# The clustered-defect breakdown distribution

For transistors pooled from several production lots and held at constant stress, the premises below give the fraction broken down by time $t$ as

$$F(t)=1-\left(1+\frac{x}{C}\right)^{-C},\qquad x=\left(\frac{t}{\tau}\right)^{\beta}. \tag{1}$$

The clustering parameter $C$, the time scale $\tau$ and the exponent $\beta$ are positive. Write $S=1-F$ for the survival probability and $H=-\ln S$ for the cumulative hazard.

## Notes on the symbols

**At "breakdown".** Divide the gate dielectric into $M$ columns, each a stack of $n$ cells. A column conducts when all its cells are defective, and defects are permanent. The transistor fails with its first conducting column. Survival to $t$ is therefore the event that no column conducts at $t$.

**At $x$.** If cells become defective independently, each with probability $(t/t_0)^m$ for $t<t_0$ and $m>0$, a column conducts with probability $p=(t/t_0)^{nm}$. The mean number of conducting columns is

$$Mp=\left(\frac{t}{\tau}\right)^{\beta}=x,\qquad \beta=nm,\qquad \tau=t_0M^{-1/\beta}.$$

Both routes start from this $p$ and differ in how they correlate the columns. Both take the limit $M\to\infty$ at fixed $\tau$, so that $p=x/M\to0$ at fixed $t$.

**At the numbers.** The illustrations use a model population of SiON transistors with the assumed values $n$ = 3, $m$ = 0.5, $C$ = 2 and $\tau$ = 1000 s, which give $\beta$ = 1.5. The results are properties of this model.

## Route 1: averaging over a hidden intensity

**At "local intensity".** Give each transistor a positive multiplier $z$, drawn once and common to all its columns. Given $z$, let the columns conduct independently, each with probability $\min(1,zp)$. The cap is inactive once $M>zx$, so

$$S(t\mid z)=\lim_{M\to\infty}\left(1-\frac{zx}{M}\right)^M=e^{-zx}. \tag{2}$$

Transistors with the same $z$ thus follow a Weibull law of exponent $\beta$ and scale $\tau z^{-1/\beta}$.

**At "gamma distributed with unit mean".** Take the density

$$g(z)=\frac{C^C}{\Gamma(C)}\,z^{C-1}e^{-Cz},\qquad z>0.$$

Every integral on this route follows from Euler's integral, rescaled by the substitution $w=bz$:

$$\int_0^\infty z^{a-1}e^{-bz}\,dz=\frac{\Gamma(a)}{b^a},\qquad a,b>0. \tag{3}$$

With $b=C$ and $a=C,\ C+1,\ C+2$, it shows that $g$ is normalised, that $\langle z\rangle=1$ and that $\langle z^2\rangle=1+1/C$. The variance of $z$ is $1/C$. The unit mean is a convention, since any other mean can be absorbed into $\tau$.

**At "average".** By the law of total probability, the quantity to average is the survival probability. It lies between 0 and 1, so dominated convergence allows the limit in (2) to be taken under the integral. Equation (3) with $a=C$ and $b=C+x$ gives

$$S=\int_0^\infty g(z)\,e^{-zx}\,dz=\frac{C^C}{(C+x)^C}=\left(1+\frac{x}{C}\right)^{-C},$$

which is (1).

**At "survivors".** By Bayes' theorem, the density of $z$ among the survivors is $g(z)e^{-zx}/S$. This is a gamma density of shape $C$ and rate $C+x$, whose mean is

$$\langle z\rangle_{\rm surv}=\frac{C}{C+x}=\frac{dH}{dx}.$$

No transistor changes its $z$. The mean falls because those with large $z$ leave the surviving population sooner.

**At "clustered".** Let columns go on forming by the same law after the first one. Given $z$, their number $k$ is Poisson distributed with mean $zx$ in the limit. Averaging $e^{-zx}(zx)^k/k!$ by means of (3), with $a=C+k$, gives the negative binomial law

$$P_k=\frac{(C)_k}{k!}\left(\frac{x}{C+x}\right)^k\left(1+\frac{x}{C}\right)^{-C}, \tag{4}$$

where $(C)_k=C(C+1)\cdots(C+k-1)$ and $(C)_0=1$. By the law of total variance, its variance is the Poisson part $x$ plus the variance $x^2/C$ of $zx$. This excess is the meaning of clustering.

## Route 2: counting columns with a reinforcement rule

**At the starting point.** This route uses no multiplier and no gamma density. Fix the time, with $0<p<1$, and inspect the columns of one transistor in turn. Suppose that $k$ of the first $j$ conduct. Postulate that the next one conducts with probability

$$q(j,k)=\frac{p\,(C+k)}{C+jp}. \tag{5}$$

This is Pólya's urn rule. For $j>0$ it is the weighted mean of the population value $p$ and the observed fraction $k/j$, with weights $C/p$ and $j$. It therefore lies between 0 and 1. Each conducting column found raises the probability for the next, and each intact one lowers it.

**At "in turn".** The order of inspection has to drop out. The next column is intact with probability

$$1-q(j,k)=\frac{C(1-p)+(j-k)p}{C+jp},$$

whose numerator depends on the number $j-k$ of intact columns already seen. Multiply the conditional probabilities along any sequence with $k$ conducting columns among $M$. The conducting steps supply the numerators $pC,\ p(C+1),\dots$ wherever they occur, and the intact steps likewise supply their own series. The sequence has probability

$$p^k(C)_k\,\frac{\prod_{i=0}^{M-k-1}\left[C(1-p)+ip\right]}{\prod_{j=0}^{M-1}(C+jp)}, \tag{6}$$

which is independent of the order. Every column thus has the same probability of conducting as the first, $q(0,0)=p$, and the mean count is $x$ as required.

**At $C$.** Any two columns conduct together with probability $p\,q(1,1)=p^2(C+1)/(C+p)$. The ratio to the value $p^2$ for independent columns tends to $1+1/C$ as $p\to0$. On this route $1/C$ measures the excess of conducting pairs.

**At "no column conducts".** Survival is the single sequence with $k=0$ throughout:

$$S_M=\prod_{j=0}^{M-1}(1-q_j),\qquad q_j=q(j,0)=p\,\frac{C}{C+jp}. \tag{7}$$

**At the limit.** Two estimates turn the product into (1). First, $\sum_j q_j$ is a left Riemann sum, with step $p$, of the decreasing function $C/(C+s)$ on $0\le s\le x$. It exceeds the integral

$$\int_0^x\frac{C\,ds}{C+s}=C\ln\left(1+\frac{x}{C}\right)$$

by at most the step times the total drop of the function, which is less than $p$. Second, the logarithmic series and $q_j\le p$ give

$$0\le-\ln(1-q_j)-q_j\le\frac{p^2}{2(1-p)}.$$

Summing over the $M$ columns and using $Mp=x$,

$$0\le-\ln S_M-C\ln\left(1+\frac{x}{C}\right)\le p+\frac{xp}{2(1-p)}. \tag{8}$$

The right side vanishes as $M\to\infty$ at fixed $x$. Hence $S_M\to(1+x/C)^{-C}$, which is (1) again.

For an assumed $M$ = 200 at $x$ = 3, the product (7) is 0.1578 and its limit is 0.1600. Their logarithms differ by 0.0136, within the bound 0.0378 from (8).

**At the other counts.** There are $\binom{M}{k}$ sequences with $k$ conducting columns. At fixed $k$, $\binom{M}{k}p^k\to x^k/k!$. The last $k$ factors in the denominator of (6) tend to $(C+x)^k$. The remaining quotient is the product (7) without its last $k$ factors, each of which tends to 1. Together these limits reproduce (4).

## Notes on the slope

**At "Weibull slope".** The Weibull plot shows $\ln H$ against $\ln t$. With $u=x/C$, both routes give $H=C\ln(1+u)$. Since $du/d\ln t=\beta u$, the local slope is

$$\beta_{\rm eff}=\frac{d\ln H}{d\ln t}=\beta\,\frac{u}{(1+u)\ln(1+u)}.$$

Put $y=H/C=-\ln(1-F)/C$, so that $1+u=e^y$. Then

$$\beta_{\rm eff}=\beta\,\frac{1-e^{-y}}{y}=\beta\int_0^1e^{-ys}\,ds. \tag{9}$$

The integrand decreases with $y$, so the slope falls strictly as the percentile rises. In the early tail $\beta_{\rm eff}=\beta\,[1-F/(2C)+O(F^2)]$, which tends to $\beta$. As $F\to1$ the slope tends to zero. As $C\to\infty$ at fixed $x$, $H\to x$ and the straight Weibull line returns.

**At $\tau$.** Because $\ln(1+u)<u$, the pooled failure fraction lies below $1-e^{-x}$ for $t>0$. In particular, $F(\tau)$ is 0.556 in the model, below $1-1/e$. Inverting (1) gives the time to any failure fraction:

$$t_F=\tau\left\{C\left[(1-F)^{-1/C}-1\right]\right\}^{1/\beta}. \tag{10}$$

| $F$ | pooled $t_F$ (s) | time for $z=1$ (s) | $\beta_{\rm eff}$ |
|---|---|---|---|
| 0.0001 | 2.15 | 2.15 | 1.50 |
| 0.1 | 227 | 223 | 1.46 |
| 0.5 | 882 | 783 | 1.27 |
| 0.9 | 2650 | 1740 | 0.891 |
| 0.99 | 6870 | 2770 | 0.586 |

**At "projection".** A falling slope makes the plot concave. A straight line through two of its points therefore lies above the curve at earlier times and predicts too short a life there. In the model, the line through $F$ = 0.1 and $F$ = 0.9 has slope 1.25. It reaches $F$ = 0.0001 at 0.884 s, whereas (10) gives 2.15 s.

This projection is drawn on the Weibull plot for $C$ = 2, $\beta$ = 1.5 and $\tau$ = 1000 s, together with the pooled distribution (1) and the Weibull law $H=x$ for $z=1$. The pooled curve follows that law at early times and bends below it as the transistors with large $z$ leave the surviving population. The line through the two marked points has the smaller slope 1.25, so it lies above the curve in the early tail and meets the horizontal level $F$ = 0.0001 too soon, by a factor of 2.4 in time.

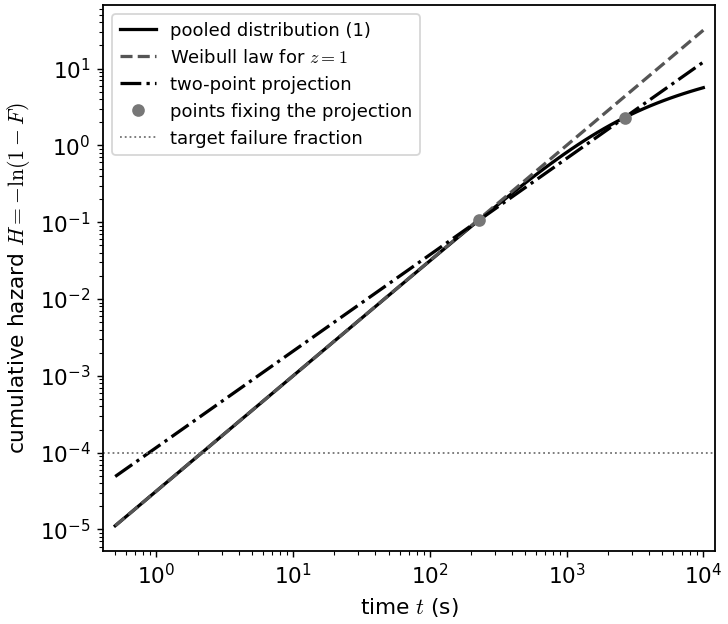

## What each route assumes

**Shared premises.** Both routes take constant stress, permanent defects, failure at the first conducting column and the limit of many columns. Both use a single power law for $p$, so all lots have the same $\beta$. Lots that differ in the product $nm$ fall outside these premises.

**Route 1: a fixed, gamma-distributed multiplier.** The multiplier is constant in time and uniform over a gate, and the columns are independent once it is given. Within these premises the gamma law is necessary as well as sufficient for (1): $S$ is the Laplace transform of the distribution of $z$, and that transform determines the distribution uniquely.

The early slope needs less. For any distribution of unit mean, $dH/dx=\langle ze^{-zx}\rangle/\langle e^{-zx}\rangle\to1$ as $x\to0$. Then $H/x\to1$, and $\beta_{\rm eff}=\beta x\,(dH/dx)/H\to\beta$.

**Route 1, at "pooled".** The continuous density must describe the transistors in the pool. Suppose instead that $L$ lots of equal size each have a single multiplier $z_i$, drawn independently from $g$. Their pool has

$$S_L=\frac1L\sum_{i=1}^{L}e^{-z_ix},$$

and (1) is its expectation over the draws. Its variance is $[S(2x)-S(x)^2]/L$, with $S$ written as a function of $x$, and this starts as $x^2/(LC)$. The early failure fraction thus has relative standard deviation $1/\sqrt{LC}$, or 0.316 for an assumed $L$ = 5.

At large $x$ the smallest multiplier dominates the sum. Both $H/x$ and $dH/dx$ tend to that multiplier, so the slope of this finite pool returns to $\beta$. The decline to zero in (9) requires multipliers arbitrarily close to zero, which $g$ supplies.

**Route 2: a linear rule for conditional probabilities.** Rule (5) depends linearly on the number of conducting columns found and takes no account of their positions. The same $C$ holds at every time. The rule fixes the joint law of the columns at one instant and makes no statement that one conducting column causes another. Since both routes lead to (4), counts of conducting columns at one time cannot distinguish their premises in the limit of many columns.

**Both routes, at "area".** Each needs a premise about how far the correlation extends. Let a circuit of $N$ equal transistors fail with its first transistor. If they share one $z$, or if rule (5) runs on through all $NM$ columns, then $x$ becomes $Nx$. If each draws its own $z$, or if the rule restarts at each transistor, the survival probabilities multiply:

$$S_{\rm shared}=\left(1+\frac{Nx}{C}\right)^{-C},\qquad S_{\rm indep}=\left(1+\frac{x}{C}\right)^{-NC}.$$

Bernoulli's inequality, $(1+x/C)^N>1+Nx/C$ for $N>1$ and $x>0$, shows that the shared case survives better. For an assumed $N$ = 1000 at $x$ = 0.001, the circuit failure fractions are 0.556 for the shared case and 0.632 for the independent case, although the single transistors obey the same distribution (1) in both.